# How far does a tin film feed its whisker?

**Lecturer:** The system is a model tin film of thickness $h=$ 3.0 ± 0.1 µm on thick silicon. Each thermal cycle starts at 0 °C, rises by a swing $\Delta T$ and returns to 0 °C. One whisker of radius $a=$ 1.00 ± 0.03 µm is followed through five cycles, in the order of the table. Its extension $L$ is the difference between two lengths read at 0 °C, after and before the cycle. All readings were made up for this exercise and rounded as data are.

| Swing $\Delta T$ (K) | Extension $L$ (µm) |
|---:|---:|
| 60 | 0.52 |
| 70 | 0.67 |
| 80 | 0.85 |
| 90 | 1.02 |
| 100 | 1.17 |

Each extension carries an independent standard error $s=$ 0.02 µm, and the swings carry none. A wafer-curvature reading, also made up, adds that the film stress falls by $g=$ 1.36 ± 0.03 MPa per kelvin at the start of heating. Errors in different quantities are independent. Find the yield stress, the biaxial modulus and the smallest radius of film that can have fed the whisker.

**Student:** That is three unknowns from a whisker and one slope. What else are you putting in?

**Lecturer:** Two expansion coefficients. Silicon has $\alpha_s=$ 2.6 ppm/K at 293 K (Kaye and Laby Online), which the model uses over the whole range. For the film I take an assumed $\alpha_f=$ 22 ppm/K. So $\Delta\alpha=\alpha_f-\alpha_s=$ 19.4 ppm/K, and what we infer belongs to this model film.

## The strain released on heating

**Student:** Then the released strain is $\Delta\alpha\,\Delta T$. The film wants to expand and the silicon stops it.

**Lecturer:** Part of that strain is stored elastically. Count tension as positive. The film is isotropic in its plane, with biaxial modulus $M$ and stress limits $\pm\sigma_y$, all independent of temperature. The thick substrate sets the total in-plane strain, so the changes during heating obey

$$\frac{\Delta\sigma}{M}+\Delta\varepsilon_{\rm in}+\alpha_f\Delta T=\alpha_s\Delta T ,$$

where $\varepsilon_{\rm in}$ is the inelastic in-plane strain.

**Student:** The stress goes from zero to $-\sigma_y$, so I subtract $\sigma_y/M$.

**Lecturer:** It starts at $+\sigma_y$. The previous cooling stretched the film until it yielded in tension. Heating first removes that tension and then builds compression up to the other limit, so $\Delta\sigma=-2\sigma_y$. The inelastic contraction is

$$\varepsilon\equiv-\Delta\varepsilon_{\rm in}=\Delta\alpha\,\Delta T-\frac{2\sigma_y}{M}.$$

This requires a swing above the threshold

$$\Delta T_0=\frac{2\sigma_y}{M\,\Delta\alpha},\qquad\text{so that}\qquad \varepsilon=\Delta\alpha\,(\Delta T-\Delta T_0).$$

The same threshold applies to cooling, where the stress must climb from $-\sigma_y$ back to $+\sigma_y$. A film that starts the series at $+\sigma_y$ therefore starts every later heating there too, if all swings exceed $\Delta T_0$.

**Student:** Suppose the whisker drains the film so well that the hot stress is weaker than $-\sigma_y$.

**Lecturer:** Call the hot stress $-\sigma_h$, with $\sigma_h<\sigma_y$. Then $\varepsilon=\Delta\alpha\,\Delta T-(\sigma_y+\sigma_h)/M$, which is larger. Our formula therefore rests on a premise: the drained film ends each heating at $-\sigma_y$.

## From strain to whisker length

**Student:** Fine. Strain times thickness times area gives the volume: $\pi b^2h\varepsilon$ for a drained disc of radius $b$.

**Lecturer:** You have counted one direction. The film contracts by $\varepsilon$ along both in-plane axes. Material that would cover $\pi b^2(1+\varepsilon)^2$ has to fit into $\pi b^2$. To first order in strain the surplus volume is

$$V=\pi b^2h\left[(1+\varepsilon)^2-1\right]\simeq 2\pi b^2h\,\varepsilon .$$

Let a share $f\le1$ enter the whisker, while the rest thickens the film. Cooling adds nothing to the whisker and takes nothing back. Setting $\pi a^2L=fV$ gives

$$L=2fh\left(\frac ba\right)^2\varepsilon\;\le\;2h\left(\frac ba\right)^2\left(\Delta\alpha\,\Delta T-\frac{2\sigma_y}{M}\right).$$

The right-hand side is the mass-balance bound per cycle, for $b\gg a$.

**Student:** You don't know $f$. How can you infer $b$?

**Lecturer:** I infer $b_0=\sqrt f\,b$. Since $f\le1$, the real radius satisfies $b\ge b_0$. With $f$ and $b$ the same in all five cycles, the extension is a straight line in the swing:

$$L=S(\Delta T-\Delta T_0),\qquad S=2h\,\Delta\alpha\left(\frac{b_0}{a}\right)^2 .$$

## Inverting the data

**Student:** So the slope gives $b_0$, and the crossing with $L=0$ gives $\Delta T_0$.

**Lecturer:** Yes. Write $x_i$ for the swings, $n=5$ for their number, bars for means, and $Q=\sum_i(x_i-\bar x)^2$. Least squares with equal errors gives

$$S=\frac{1}{Q}\sum_i(x_i-\bar x)L_i,\qquad \Delta T_0=\bar x-\frac{\bar L}{S}.$$

The data yield $S=$ 0.0165 µm/K and $\Delta T_0=$ 28.7 K. Every swing in the table lies above this threshold, as the derivation required. The largest residual is 0.55 of a reading error.

The plot below shows the five readings and the model extension against the swing, with $S$ and $\Delta T_0$ held at their fitted values. The model gives no extension up to the threshold and a straight rise above it. All the readings lie well to the right of $\Delta T_0$, so the threshold comes from extending the line below the measured swings.

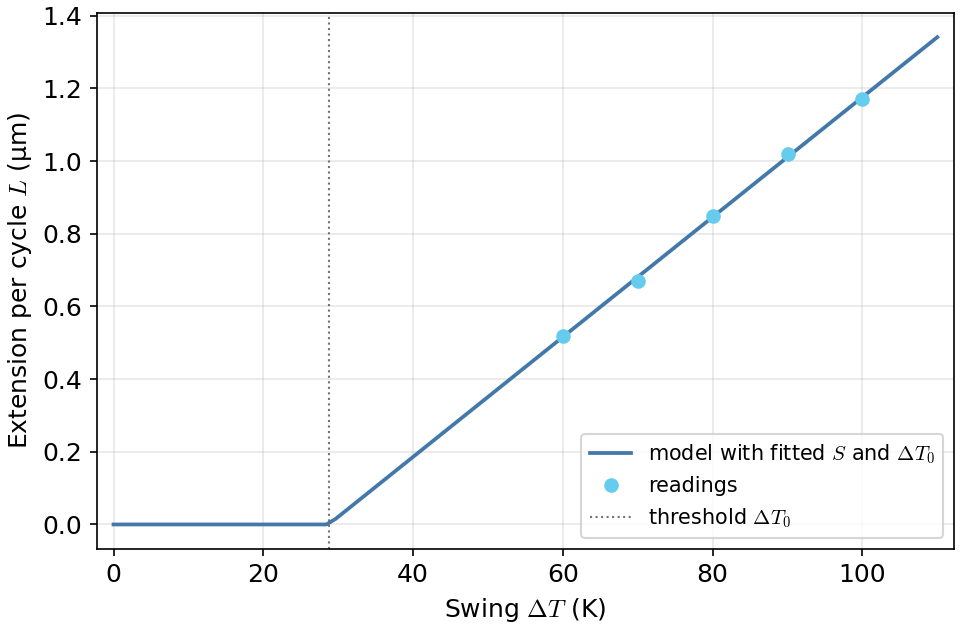

**Student:** A straight line, then. That proves $f$ is constant.

**Lecturer:** It does not. Take a share $f\propto(\Delta T-T_1)/(\Delta T-\Delta T_0)$ with some other temperature $T_1$. The extension is again a straight line, but it crosses zero at $T_1$. Constant $f$ stays a premise.

**Student:** All right. The threshold contains $\sigma_y/M$, so I still cannot separate the two.

**Lecturer:** That is the job of the curvature reading. At the start of heating the film is elastic, so $g=M\,\Delta\alpha$. Put this into the threshold:

$$M=\frac{g}{\Delta\alpha},\qquad \sigma_y=\frac{g\,\Delta T_0}{2},\qquad b_0=a\sqrt{\frac{S}{2h\,\Delta\alpha}} .$$

The values are $M=$ 70.1 GPa, $\sigma_y=$ 19.5 MPa and $b_0=$ 11.9 µm.

**Student:** The film gets thinner as it feeds the whisker. You kept $h$ fixed.

**Lecturer:** Check it by volume. Before the last cycle the whisker has gained $\pi a^2\sum L_i$, summed over the first four cycles. Spread over the disc, the fractional loss of thickness is $a^2\sum L_i/(b^2h)$. It is largest for $b=b_0$, where it equals 0.72 percent. Because $L\propto h$, the last extension falls by 0.0084 µm, which is less than its reading error.

**Student:** And the whisker's own footprint? It sits inside your disc.

**Lecturer:** If the footprint supplies nothing, the area is $\pi(b^2-a^2)$ and the lower limit becomes $\sqrt{b_0^2+a^2}=$ 11.9 µm. We can compare that shift with the error of $b_0$ once we have it.

## Carrying the errors through

**Student:** For the errors I take the relative errors of everything and add their squares.

**Lecturer:** That works for products of independent quantities. First we need to know what is independent. The mean is $\bar L=\sum_i L_i/n$, and $S$ weights the same readings by $(x_i-\bar x)/Q$. Their covariance is

$$\operatorname{cov}(\bar L,S)=\frac{s^2}{nQ}\sum_i(x_i-\bar x)=0 .$$

Their variances are $s^2/n$ and $s^2/Q$. To first order in the errors,

$$\delta(\Delta T_0)=-\frac{\delta\bar L}{S}+\frac{\bar L}{S^2}\,\delta S .$$

Since $\bar L/S=\bar x-\Delta T_0$, the standard error of the threshold is

$$s_{T_0}=\frac sS\sqrt{\frac1n+\frac{(\bar x-\Delta T_0)^2}{Q}} .$$

This is 2.0 K. The second term under the root is the larger one here. It comes from extending the line below the measured swings.

**Student:** And $b_0$?

**Lecturer:** Take the logarithm of its formula and differentiate. The radius $a$ enters with power 1, while $S$ and $h$ enter with powers $\pm\tfrac12$:

$$\left(\frac{s_{b_0}}{b_0}\right)^2=\left(\frac{s_a}{a}\right)^2+\frac14\left[\left(\frac{s_S}{S}\right)^2+\left(\frac{s_h}{h}\right)^2\right],\qquad s_S=\frac{s}{\sqrt Q}.$$

For the other two,

$$\left(\frac{s_{\sigma_y}}{\sigma_y}\right)^2=\left(\frac{s_g}{g}\right)^2+\left(\frac{s_{T_0}}{\Delta T_0}\right)^2,\qquad \frac{s_M}{M}=\frac{s_g}{g}.$$

| Inferred parameter | Value | Standard error |
|---|---:|---:|
| $b_0$ (µm) | 11.9 | 0.47 |
| $\sigma_y$ (MPa) | 19.5 | 1.5 |
| $M$ (GPa) | 70.1 | 1.5 |

The footprint shifts $b_0$ by less than this standard error.

**Student:** Those errors treat your assumed $\alpha_f$ as perfect. I don't trust it.

**Lecturer:** Then see where it enters. At fixed data $b_0\propto\Delta\alpha^{-1/2}$ and $M\propto\Delta\alpha^{-1}$. Raise $\alpha_f$ by an assumed 1 ppm/K. To first order, $b_0$ falls by 2.6 percent and $M$ by 5.2 percent. The yield stress stays put, because $\sigma_y=g\,\Delta T_0/2$ contains no expansion coefficient.

**Student:** Last test. I go back to the cycle from 0 to 100 °C and compute $L=S(\Delta T-\Delta T_0)$. Combining the errors of $S$ and $\Delta T_0$ in squares, I get ± 0.056 µm. That is worse than a single reading!

**Lecturer:** You treated $S$ and $\Delta T_0$ as independent, but $\Delta T_0$ was computed from $S$. Write the same line with the uncorrelated pair:

$$L(\Delta T)=\bar L+S(\Delta T-\bar x),\qquad s_{L(\Delta T)}=s\sqrt{\frac1n+\frac{(\Delta T-\bar x)^2}{Q}} .$$

The fitted extension is 1.18 ± 0.015 µm, and this error is smaller than that of a single reading. The released in-plane strain in that cycle is $\varepsilon=$ 0.138 percent.

**Student:** So the whisker tells me that it drained a disc of radius $b_0$.

**Lecturer:** It tells you that the disc was at least that large, within the error and under our premises. If half the released volume went into the whisker, then $f=\tfrac12$ and $b=\sqrt2\,b_0=$ 16.8 µm. The extension fixes the product $fb^2$, and mass balance turns it into a lower limit on $b$.